**Problem.** Electrons fill one parabolic subband with a constant density of states $D$. Raising the Fermi level $\mu$ by $d\mu$ adds $dn$ electrons per unit area, where $dn/d\mu=D\times$(shaded area), because $-\partial f/\partial E$ weights the states by how much their occupation $f$ changes. Each complete bell has area 1. Silicon, modelled by its lower valley pair at a (100) surface, has 9.5 times the $D$ of the light channel. How much larger is its $dn/d\mu$ at 300 K?

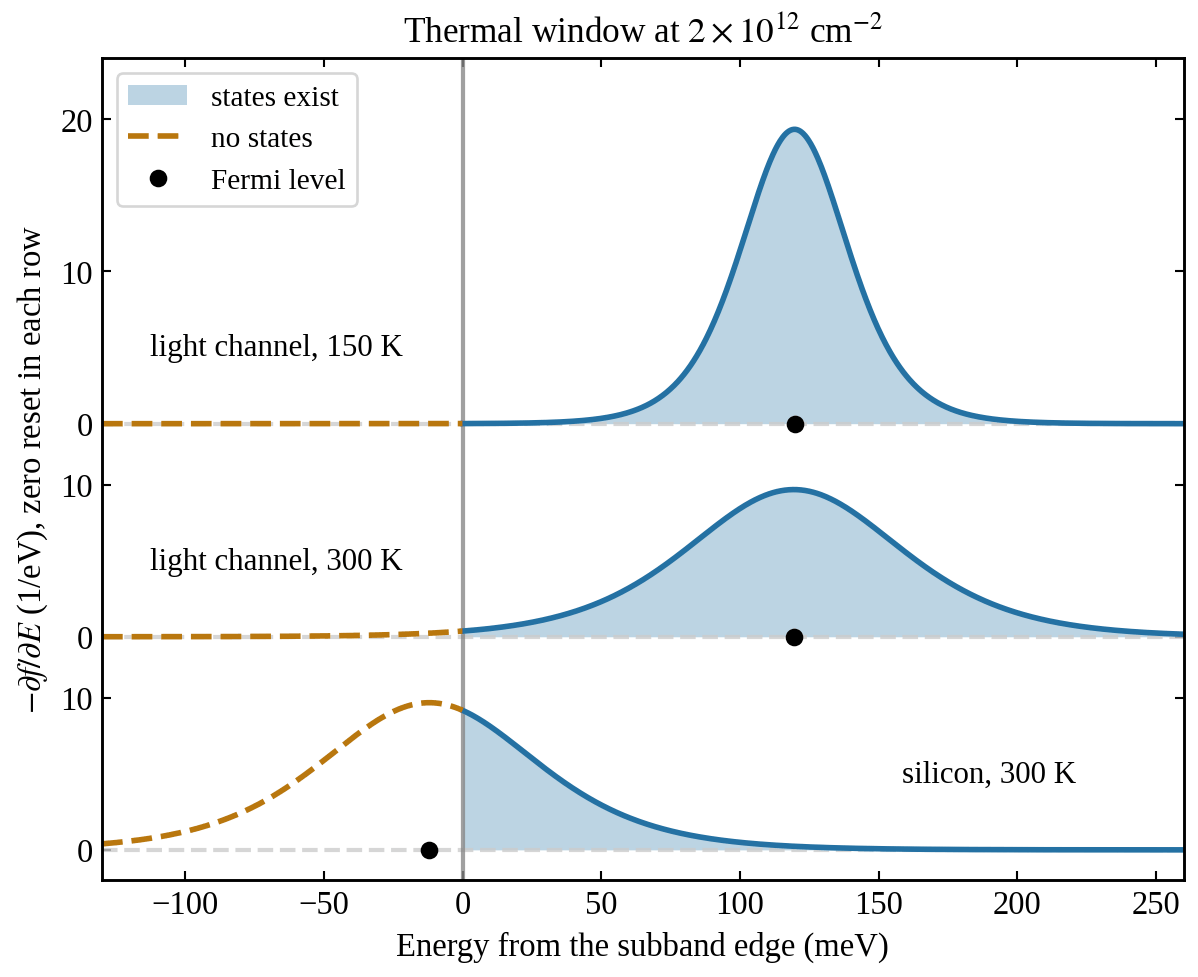

**Solution.**

1. *Top row: the reference.* The whole bell lies above the subband edge, so $dn/d\mu=D$.

2. *Middle row: add heat.* Compare the two peak heights. The bell widens by the same factor as it sinks, and only about 1% of its area crosses the edge. The response is still practically $D$.

3. *Bottom row: add states.* The same electron density now needs so little filling that the Fermi level sits below the edge. Half the bell lies right of the black dot. From that half, subtract the strip between dot and grey line: its width times its height is about 0.11. The shaded area is $0.50-0.11=0.39$.

4. *Combine.* $9.5\times0.39\approx3.7$.

Silicon's response is only 3.7 times larger. Its higher subbands, omitted here, could add to this.